# Zero-field transmission from the McKelvey flux equations

A channel runs from $x=0$ to $x=L$ between two contacts. Two quantities describe the traffic of carriers through it:

- $F^+(x)$ is the number of carriers per unit time that cross $x$ moving to the right.
- $F^-(x)$ is the number per unit time that cross $x$ moving to the left.

Both are counted as positive numbers, so the net flux to the right is $F=F^+-F^-$.

The premises are:

- The state is steady, and carriers are neither generated nor lost inside the channel.
- There is no electric field in the channel.
- Scattering is phase-incoherent, so probabilities add rather than amplitudes.
- A carrier that travels a short distance $dx$ in either direction is turned around with probability $dx/\lambda$.

The last premise defines $\lambda$ as the mean free path for backscattering. Problems 1 to 5 take it as the same everywhere in the channel.

## Problem 1: From reversals to flux equations

(a) Balance the carriers in a slice between $x$ and $x+dx$, and derive differential equations for $F^+$ and $F^-$.

(b) Suppose that carriers have speed $v$, that collisions occur at the rate $1/\tau$, and that after each collision both directions are equally likely. Express $\lambda$ by $v$ and $\tau$.

### Solution

(a) The right-moving flux enters the slice at $x$ and leaves at $x+dx$. On the way it loses the carriers that are turned to the left and gains those that are turned to the right:

$$F^+(x+dx)=F^+(x)-F^+\frac{dx}{\lambda}+F^-\frac{dx}{\lambda}.$$

The left-moving flux enters at $x+dx$ and leaves at $x$:

$$F^-(x)=F^-(x+dx)-F^-\frac{dx}{\lambda}+F^+\frac{dx}{\lambda}.$$

To first order in $dx$, these balances give the McKelvey flux equations without a field:

$$\frac{dF^+}{dx}=-\frac{F^+-F^-}{\lambda},\qquad \frac{dF^-}{dx}=-\frac{F^+-F^-}{\lambda}.$$

The two right-hand sides have the same sign. Reversals of right-movers feed $F^-$, but $F^-$ travels to the left, so the gain appears at the left face of the slice. A gain toward the left is a negative slope in $x$.

(b) Half of the collisions reverse the direction, so reversals occur at the rate $1/(2\tau)$. The distance $dx$ takes the time $dx/v$, and the reversal probability is $dx/(2v\tau)$. Comparison with $dx/\lambda$ gives

$$\lambda=2v\tau.$$

For this kind of scattering, the backscattering length is twice the distance $v\tau$ between collisions.

## Problem 2: The shape of the solution

Show that the net flux is the same at every $x$, and find $F^+(x)$ and $F^-(x)$ in terms of their values at $x=0$.

### Solution

Subtracting the second flux equation from the first gives

$$\frac{d}{dx}\left(F^+-F^-\right)=0.$$

So $F$ is a constant. It stands on the right-hand side of both flux equations, which therefore have constant slopes:

$$F^+(x)=F^+(0)-\frac{F}{\lambda}x,\qquad F^-(x)=F^-(0)-\frac{F}{\lambda}x.$$

The two fluxes are parallel straight lines, separated by the vertical distance $F$. What remains to be found is $F$ itself, and the contacts determine it.

## Problem 3: Transmission and reflection of a slab

The left contact injects the flux $a$, and the right contact injects nothing. Every carrier that reaches an end leaves the channel there.

(a) Find the transmission $T=F^+(L)/a$ and the reflection $r=F^-(0)/a$.

(b) Compare $T$ with the probability of crossing the slab without any reversal.

### Solution

(a) The boundary conditions are $F^+(0)=a$ and $F^-(L)=0$. At the right end the net flux consists of right-movers alone, so $F^+(L)=F$. The straight line of Problem 2 then gives

$$F=a-\frac{L}{\lambda}F\quad\Longrightarrow\quad F=\frac{\lambda}{\lambda+L}\,a.$$

Inserting this into the two lines yields

$$F^+(x)=a\,\frac{\lambda+L-x}{\lambda+L},\qquad F^-(x)=a\,\frac{L-x}{\lambda+L}.$$

Evaluating the first at $x=L$ and the second at $x=0$ gives

$$\boxed{T=\frac{\lambda}{\lambda+L},\qquad r=\frac{L}{\lambda+L}}$$

The two add up to 1, as conservation of carriers requires. Their ratio is

$$\frac{r}{T}=\frac{1-T}{T}=\frac{L}{\lambda}.$$

A slab of length $L=\lambda$ transmits half of the injected carriers.

(b) Let $P(x)$ be the probability that a carrier has reached $x$ without a reversal. It obeys $dP/dx=-P/\lambda$ with $P(0)=1$, so $P(L)=e^{-L/\lambda}$. For $L>0$ we have $e^{L/\lambda}>1+L/\lambda$, and hence

$$e^{-L/\lambda}<\frac{1}{1+L/\lambda}=T.$$

The difference $T-e^{-L/\lambda}$ is the share of carriers that are turned around at least once and still leave through the right end. A carrier needs an even number of reversals to do so.

Slab length, measured in mean free paths as $L/\lambda$, is the horizontal axis of the plot, which shows $T$ and its two parts for injection from the left only. In short slabs nearly all transmitted carriers cross without a reversal. This part falls off faster than $T$, and beyond the crossing of the two lower curves most transmitted carriers have been turned around on the way.

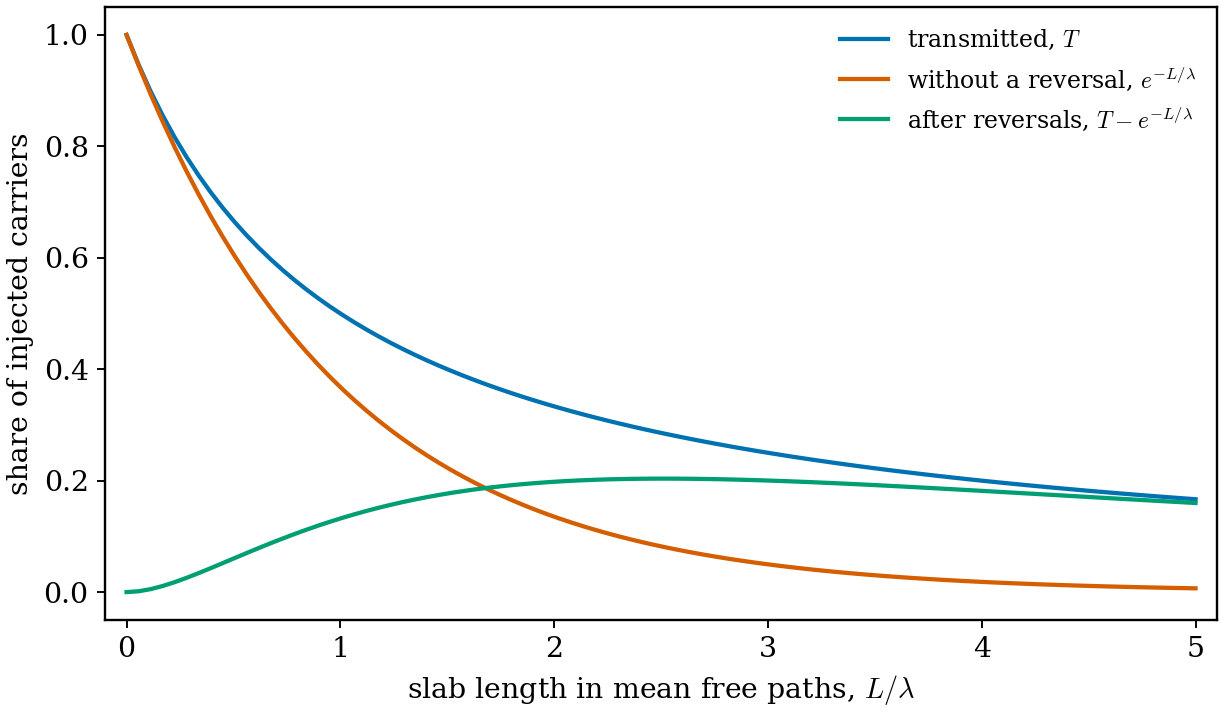

## Problem 4: Injection from both contacts

The left contact injects $a$ and the right contact injects $b$. All carriers have the same speed $v$.

(a) Find the net flux.

(b) Find the relation between the net flux and the gradient of the carrier density $n$, counted per unit length.

(c) Locate the parts of the density difference between the contacts.

### Solution

(a) Now $F^+(0)=a$ and $F^-(L)=b$, so $F^+(L)=b+F$. The straight line for $F^+$ gives $b+F=a-FL/\lambda$, and therefore

$$F=T\,(a-b),\qquad T=\frac{\lambda}{\lambda+L}.$$

The slab has the same transmission from either side.

(b) A flux is a density times a speed, so right-movers and left-movers together have the density $n=(F^++F^-)/v$. Both fluxes have the slope $-F/\lambda$, so

$$\frac{dn}{dx}=-\frac{2F}{\lambda v}\quad\Longrightarrow\quad F=-D\,\frac{dn}{dx},\qquad D=\frac{\lambda v}{2}.$$

This is Fick's law. It follows here for any ratio $L/\lambda$, because no step required a long slab. With $\lambda=2v\tau$ from Problem 1(b), the diffusion coefficient becomes $D=v^2\tau$.

(c) Assign to each contact the density it would have if its injected flux ran in both directions: $n_L=2a/v$ and $n_R=2b/v$. At the left end, the actual density falls short of $n_L$ by

$$n_L-n(0)=\frac{a-F^-(0)}{v}=\frac{F}{v}.$$

At the right end, it exceeds $n_R$ by

$$n(L)-n_R=\frac{F^+(L)-b}{v}=\frac{F}{v}.$$

Inside the slab, the density falls by $2FL/(\lambda v)$. The sum of the three parts is

$$n_L-n_R=\frac{2F}{v}\left(1+\frac{L}{\lambda}\right)=\frac{2F}{v}\,\frac{1}{T}.$$

In $1/T=1+L/\lambda$, the term 1 thus belongs to the two ends and the term $L/\lambda$ to the interior.

## Problem 5: Two slabs in series

Two slabs with transmissions $T_1$ and $T_2$, both greater than 0, are joined end to end. Their reflections are $r_1=1-T_1$ and $r_2=1-T_2$, the same from either side.

(a) Find the transmission $T_{12}$ of the pair.

(b) Show that $(1-T)/T$ adds.

(c) Recover the result of Problem 3 from this addition rule.

### Solution

(a) A carrier that passes slab 1 reaches the joint. It can pass slab 2 at once, or it can be reflected by slab 2 and then by slab 1, which brings it back to the joint moving to the right. Each such round trip has the probability $r_1r_2<1$. Summing over the number $m$ of round trips gives

$$T_{12}=T_1T_2\sum_{m=0}^{\infty}(r_1r_2)^m=\frac{T_1T_2}{1-r_1r_2}.$$

(b) The denominator is $1-(1-T_1)(1-T_2)=T_1+T_2-T_1T_2$. Therefore

$$\frac{1}{T_{12}}=\frac{1}{T_1}+\frac{1}{T_2}-1.$$

Subtracting 1 on both sides gives

$$\frac{1-T_{12}}{T_{12}}=\frac{1-T_1}{T_1}+\frac{1-T_2}{T_2}.$$

The transmissions themselves do not multiply: the product $T_1T_2$ is the first term of the series and leaves out the round trips.

(c) Write $S(L)=(1-T)/T$ for a uniform slab. The addition rule gives $S(L+dL)=S(L)+S(dL)$. A thin slice reflects with probability $dL/\lambda$, so $S(dL)=dL/\lambda$ to first order. Hence $dS/dL=1/\lambda$ with $S(0)=0$, and

$$S=\frac{L}{\lambda}\quad\Longrightarrow\quad T=\frac{1}{1+L/\lambda}=\frac{\lambda}{\lambda+L}.$$

Counting round trips and solving the flux equations lead to the same transmission.

## Problem 6: A mean free path that varies along the channel

Let $\lambda$ depend on position. Find the transmission.

### Solution

The balance of Problem 1 holds in each slice with the local value $\lambda(x)$. The two slopes are still equal, so $F$ is still constant. Integrating the equation for $F^+$ with $F^+(0)=a$ gives

$$F^+(x)=a-F\int_0^x\frac{dx'}{\lambda(x')}.$$

With no injection from the right, $F^+(L)=F$, and therefore

$$\frac{1-T}{T}=\int_0^L\frac{dx}{\lambda(x)}.$$

The quantity that accumulates along the channel is $1/\lambda$. The position of a poor section does not matter, because the integral contains its length and its mean free path but not its place.

## Problem 7: From transmission to resistance

The channel has $M$ identical conduction modes above a band edge $E_c$, each holding both spins. Scattering is elastic, and $\lambda$ is independent of energy. Each contact fills the states that lead into the channel according to its own Fermi function, and it absorbs all carriers that arrive. At zero bias the band edge is flat. Find the resistance for a small voltage $V$ at temperature $\theta$.

### Solution

Right-moving states in one mode have the density $2/(2\pi)$ per unit length and wavenumber. Multiplying by the speed $(2\pi/h)\,dE/dk$ and by $dk/dE$ gives a flux of $2/h$ per unit energy for filled states. All modes together carry $F^+=(2M/h)f^+$ and $F^-=(2M/h)f^-$ per unit energy, with occupations $f^+$ and $f^-$.

The exclusion principle limits reversals to empty final states. The net exchange is then proportional to

$$f^+(1-f^-)-f^-(1-f^+)=f^+-f^-,$$

so the flux equations keep their form at each energy. By Problem 4(a), the current has the magnitude

$$I=\frac{2q}{h}M\int_{E_c}^{\infty}T\,(f_L-f_R)\,dE,$$

where $q$ is the elementary charge. For a small voltage, $f_L-f_R=qV(-\partial f/\partial E)$. This factor is already of first order in $V$, so $T$ is needed at zero bias, where the channel is free of field. The remaining integral is

$$\int_{E_c}^{\infty}\left(-\frac{\partial f}{\partial E}\right)dE=f(E_c)=\frac{1}{1+e^{-(E_F-E_c)/k_B\theta}}.$$

The resistance is therefore

$$\mathcal R=\frac{V}{I}=\mathcal R_0\,\frac{1}{T}=\mathcal R_0\left(1+\frac{L}{\lambda}\right),\qquad \mathcal R_0=\frac{h}{2q^2M f(E_c)}.$$

The part $\mathcal R_0$ remains as $L\to0$, and the part $\mathcal R_0L/\lambda$ grows in proportion to the length.

## Problem 8: A carbon nanotube channel

A semiconducting carbon nanotube has a backscattering mean free path of 300 nm and a channel length of 1000 nm. It is operated near zero drain bias under the premises above.

(a) Find $T$ and $r$, and the share of carriers that cross without a reversal.

(b) Cut the channel into sections of 400 nm and 600 nm, and recombine them.

(c) Find the resistance at 300 K for a model with an assumed number of modes $M=$ 2 and an assumed Fermi level 0.1 eV above the band edge.

(d) A section of assumed length 200 nm inside the same total length has an assumed mean free path of 100 nm. Find the new transmission and resistance.

(e) Find the length at which a uniform channel reaches $T=$ 0.8.

(f) Find $T$ if the stated mean free path is instead the distance $v\tau$ between the collisions of Problem 1(b).

### Solution

(a) The length ratio is $L/\lambda=$ 3.33. The formulas of Problem 3 give

- $T=\lambda/(\lambda+L)=$ 0.231,
- $r=L/(\lambda+L)=$ 0.769.

The share that crosses without a reversal is $e^{-L/\lambda}=$ 0.0357. Subtracting it from $T$ leaves 0.195, the share that is transmitted after two or more reversals. Most of the transmitted carriers have thus been turned around on the way.

(b) The sections have these values:

| Section | $T$ | $(1-T)/T$ |
|---|---|---|
| 400 nm | 0.429 | 1.33 |
| 600 nm | 0.333 | 2.00 |
| Both in series | 0.231 | 3.33 |

The last column adds, and the combined transmission equals that of part (a). The product of the two section transmissions is 0.143, which is smaller because it omits the round trips across the cut.

(c) The occupation at the band edge is $f(E_c)=$ 0.980. The length-independent part of the model's resistance is $\mathcal R_0=$ 6.59 kΩ. The part proportional to length is $\mathcal R_0L/\lambda=$ 22.0 kΩ. Together they give

$\mathcal R=\mathcal R_0/T=$ 28.5 kΩ.

(d) By Problem 6, the contributions of the good and the poor section add:

$$\frac{1-T}{T}=\frac{L-L_d}{\lambda}+\frac{L_d}{\lambda_d},$$

where $L_d$ and $\lambda_d$ belong to the poor section. The sum is 4.67, so the transmission falls to 0.176. The model's resistance rises to 37.3 kΩ, wherever the poor section lies.

(e) Solving $(1-T)/T=L/\lambda$ for the length gives

$$L=\lambda\,\frac{1-T}{T},$$

which is 75.0 nm.

(f) The backscattering length is then $\lambda=2v\tau=$ 600 nm, and the transmission becomes 0.375. The definition of the mean free path must therefore be settled before its value enters $T=\lambda/(\lambda+L)$. With the definition used in parts (a) to (e), the nanotube channel transmits the fraction 0.231 of the injected carriers and returns the fraction 0.769 to the contact that injected them.